# Corner Majorana modes and the assumption $\mu=0$

A quantum spin Hall insulator with a pairing that changes sign between perpendicular edges binds two Majorana modes at each corner. An in-plane field can reduce the two modes to one. This page follows the assumption $\mu=0$ through both statements. Dropping it changes the edge pairing by a term of order $\mu^2$ measured against band energies, and the field threshold by a term of order $\mu^2$ measured against the edge gap.

## Model and conventions

The normal-state Hamiltonian on a square lattice with spacing $a$, at small wave vector, is

$$h(\mathbf k)=(m-Bk^2)\sigma_z+A(k_x s_z\sigma_x+k_y\sigma_y),\qquad m,B,A>0 .$$

Here $\sigma$ acts on two orbitals and $s$ on spin. Time reversal is $T=is_yK$, with $K$ complex conjugation. The chemical potential $\mu$ is counted from the middle of the bulk gap.

The pairing is a spin singlet within each orbital,

$$\Delta(\mathbf k)=\Delta_d(\cos k_xa-\cos k_ya)\simeq-\frac{\Delta_d a^2}{2}(k_x^2-k_y^2),\qquad \Delta_d>0 .$$

The in-plane field enters as the Zeeman term $b\,s_x$, equal for both orbitals, with $b\ge 0$ an energy. With holes written in the time-reversed basis and $\tau$ acting on the electron-hole index,

$$H=[h(\mathbf k)-\mu]\tau_z+\Delta(\mathbf k)\tau_x+b\,s_x .$$

The field term has no $\tau_z$ because it is odd under time reversal. Pairing and field are projected on the edge states to first order, and the edges are long compared with the decay lengths found below.

## Where the assumption enters

Take the edge $y=0$ with the sample at $y>0$. Inserting $e^{ik_xx-\lambda y}$ and a spinor with $\sigma_x=-1$ gives the energy $-Ak_xs_z$ if

$$B\lambda^2-A\lambda+m-Bk_x^2=0 .$$

The combination $\phi=e^{-\lambda_1y}-e^{-\lambda_2y}$ vanishes at the edge. Its mean square transverse wave vector is

$$\langle k_y^2\rangle=\frac{\int_0^\infty|\phi'|^2dy}{\int_0^\infty|\phi|^2dy}=\lambda_1\lambda_2=\frac mB-k_x^2 .$$

The edge state therefore exists for $k_x^2<m/B$, and its pairing is

$$\Delta_x(k_x)=-\frac{\Delta_da^2}{2}\left(k_x^2-\langle k_y^2\rangle\right)=\Delta_0\left(1-\frac{2Bk_x^2}{m}\right),\qquad \Delta_0=\frac{\Delta_da^2m}{2B}.$$

On the edge $x=0$ with the sample at $x>0$, the spinor obeys $s_z\sigma_y=+1$ and the energy is $+Ak_ys_z$. Exchanging the two wave vectors reverses the sign of the pairing:

$$\Delta_y(k_y)=-\Delta_0\left(1-\frac{2Bk_y^2}{m}\right).$$

The assumption $\mu=0$ now acts in two places.

1. It puts the Fermi point of each edge at zero wave vector, so that the edge gaps are $\pm\Delta_0$.
2. It removes $-\mu\tau_z$ from the competition between pairing and field.

## First correction to the edge gap

For $\mu\neq0$ the Fermi points satisfy $|k_F|=|\mu|/A$. To first order in $\Delta_d$, the edge gap without a field is the size of the pairing at that point:

$$\boxed{|\Delta(k_F)|=\Delta_0\left|1-\frac{2B\mu^2}{mA^2}\right|}$$

One half of the correction comes from the wave vector along the edge. The other half comes from the changed transverse profile of the edge state. Keeping $\langle k_y^2\rangle=m/B$ fixed would miss the second half.

The bracket would change sign at $\mu^2=A^2m/(2B)$. For $A^2>2mB$ the bulk energies obey

$$E^2=m^2+(A^2-2mB)k^2+B^2k^4\ge m^2,$$

so the bulk gap extends over $|\mu|<m$. In that range $\mu^2<m^2<A^2m/(2B)$. The bracket stays positive, and the two edges keep opposite signs of pairing.

## First correction to the field threshold

### The field acts on one kind of edge

On the edge along $x$, the states have $\sigma_x=-1$. This condition commutes with $s_x$, so the full term $b\,s_x$ survives the projection. On the edge along $y$, the states have $s_z\sigma_y=+1$. This operator anticommutes with $s_x$, and the projected field term is zero.

At $k_x=0$ the edge along $x$ has the Hamiltonian $-\mu\tau_z+\Delta_0\tau_x+b\,s_x$. The first two terms together have eigenvalues $\pm\sqrt{\mu^2+\Delta_0^2}$ and commute with the third. The four energies are therefore

$$E=\pm b\pm\sqrt{\mu^2+\Delta_0^2},$$

with independent signs. The gap at this point closes at

$$\boxed{b_c=\sqrt{\Delta_0^2+\mu^2}=\Delta_0+\frac{\mu^2}{2\Delta_0}+\dots}$$

The expansion holds for $|\mu|\ll\Delta_0$. The quadratic part of $\Delta_x(k_x)$ vanishes at $k_x=0$ and does not shift this threshold.

The gap closes nowhere else on this edge. With $u=-Ak_x$ and $\Delta=\Delta_x(k_x)$, the determinant is

$$\det H=(b^2+u^2-\mu^2-\Delta^2)^2+4u^2\Delta^2 .$$

A zero needs $u=0$ or $\Delta=0$. The second case requires $u^2=A^2m/(2B)$ and also $u^2=\mu^2-b^2$. These conflict for $|\mu|<m$ and $A^2>2mB$.

### Counting the modes at a corner

Let $s$ run along the boundary, with $s=-x<0$ on the edge along $x$ and $s=y>0$ on the edge along $y$. Both edge dispersions then read $Ak_ss_z$. The pairing is $\Delta=+\Delta_0$ for $s<0$ and $-\Delta_0$ for $s>0$, with its quadratic part dropped in this count. The envelope is continuous at the corner: a phase picked up there is opposite for the two spins by time reversal, and it can be absorbed in the basis of the edge without a field term.

Setting the energy to zero and multiplying by $is_z\tau_z$ gives

$$A\,\partial_s\psi=\left(\Delta\,s_z\tau_y+i\mu\,s_z+b\,s_y\tau_z\right)\psi .$$

The operator $s_z\tau_y$ commutes with the whole bracket, so its eigenvalue $c=\pm1$ labels the solutions. The last two terms anticommute with each other, and their sum squares to $b^2-\mu^2$. Solutions $e^{\kappa s}$ thus have

$$A\kappa=c\,\Delta\pm\sqrt{b^2-\mu^2},$$

with both signs occurring once for each $c$. A bound mode needs $\mathrm{Re}\,\kappa>0$ for $s<0$ and $\mathrm{Re}\,\kappa<0$ for $s>0$.

- **Edge along $y$.** Here $b=0$ and $A\kappa=-c\Delta_0\pm i\mu$. Both solutions with $c=+1$ decay away from the corner, and both with $c=-1$ grow. This leaves $c=+1$.
- **Edge along $x$, $b<b_c$.** For $c=+1$, both values of $\Delta_0\pm\sqrt{b^2-\mu^2}$ have a positive real part. Two zero modes are bound.
- **Edge along $x$, $b>b_c$.** The lower sign now gives a negative rate. One zero mode is bound.

Electron-hole conjugation maps zero energy onto itself, so the zero modes can be chosen self-conjugate, which makes them Majorana modes. At $b=0$ they form a Kramers pair for zero and for nonzero $\mu$. A nonzero $\mu$ adds an oscillation with wave number $|\mu|/A$, while the decay length in this approximation stays $A/\Delta_0=\hbar v/\Delta_0$, where $v=A/\hbar$.

The assumption $\mu=0$ is therefore not needed for the pair. It matters for the field that turns the pair into a single mode.

## Size in a model flake

The flake is a model quantum spin Hall insulator with proximity pairing. Its parameters are assumed, and the results belong to the model, not to bismuthene:

- Band parameters: $m=$ 0.1 eV, $B=$ 0.25 eV nm², $A=$ 0.4 eV nm
- Lattice spacing: $a=$ 0.5 nm
- Pairing amplitude: $\Delta_d=$ 20 meV
- Chemical potential: $\mu=$ 2 meV
- Zeeman energy: $b=$ 1.5 meV

These values satisfy $A^2>2mB$ and $|\mu|<m$. They give $\Delta_0=$ 1 meV and a decay length $A/\Delta_0=$ 400 nm.

**Edge gap.** The relative reduction $2B\mu^2/(mA^2)$ is 1.25 × 10⁻⁴.

**Field threshold.** At $\mu=0$ the threshold would be $\Delta_0$, and the assumed field would exceed it. One mode per corner would be predicted. At the assumed chemical potential the threshold is 2.24 meV, which lies above the assumed field. Each corner keeps two modes. The relative increase of the threshold is 1.24.

The plot below shows the threshold $b_c$ and its expansion to order $\mu^2$ as functions of $\mu$, at fixed $\Delta_0=$ 1 meV. Each corner binds two modes for fields below the $b_c$ curve and one for fields above it; the lines marking the assumed field and chemical potential cross in the two-mode region. The expansion follows the threshold at small $\mu$ and lies increasingly above it as $\mu$ grows.

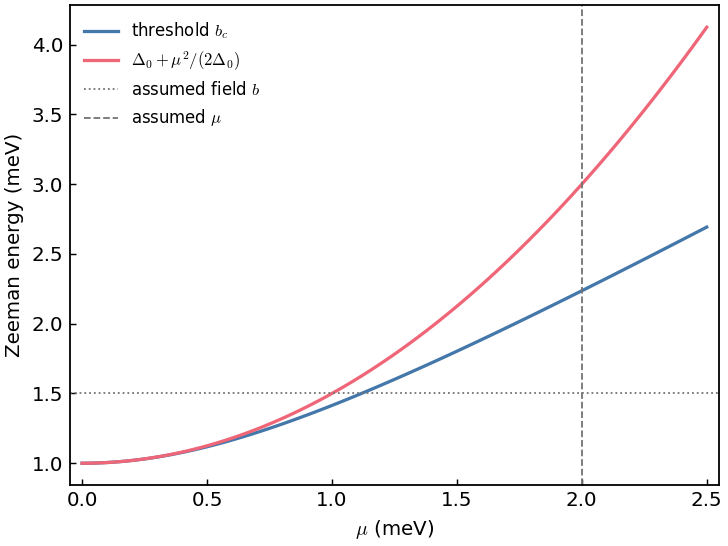

The table varies $\mu$ with the other model parameters fixed.

| $\mu$ (meV) | $b_c$ (meV) | $\Delta_0+\mu^2/(2\Delta_0)$ (meV) | Relative gap reduction |
|---:|---:|---:|---:|
| 0.200 | 1.02 | 1.02 | 1.25 × 10⁻⁶ |
| 0.500 | 1.12 | 1.12 | 7.81 × 10⁻⁶ |
| 1 | 1.41 | 1.50 | 3.13 × 10⁻⁵ |
| 2 | 2.24 | 3 | 1.25 × 10⁻⁴ |

The leading relative corrections are $\mu^2/(2\Delta_0^2)$ for the threshold and $2B\mu^2/(mA^2)$ for the gap. Their ratio does not depend on $\mu$:

$$\frac{\mu^2/(2\Delta_0^2)}{2B\mu^2/(mA^2)}=\frac{mA^2}{4B\Delta_0^2}.$$

In the model flake it is 16000.

## Restoring the single mode

At fixed $\Delta_0$, the model flake can meet the condition $b>\sqrt{\Delta_0^2+\mu^2}$ through a change of $\mu$ or of $b$.

**Tune the chemical potential.** At fixed field the condition becomes

$$|\mu|<\sqrt{b^2-\Delta_0^2}.$$

For the assumed field of 1.5 meV, the window is $|\mu|<$ 1.12 meV.

**Raise the field.** At $\mu=$ 2 meV, an assumed larger Zeeman energy of 3 meV lies above the threshold. The gap at $k_x=0$ on the edge along $x$, measured from zero energy, is then $b-b_c=$ 0.764 meV. The single mode decays over

$$\ell_x=\frac{A}{\Delta_0+\sqrt{b^2-\mu^2}},\qquad \ell_y=\frac{A}{\Delta_0},$$

which gives 124 nm along the $x$ edge and 400 nm along the $y$ edge. The field shortens the mode on the edge where it acts and leaves the other length unchanged.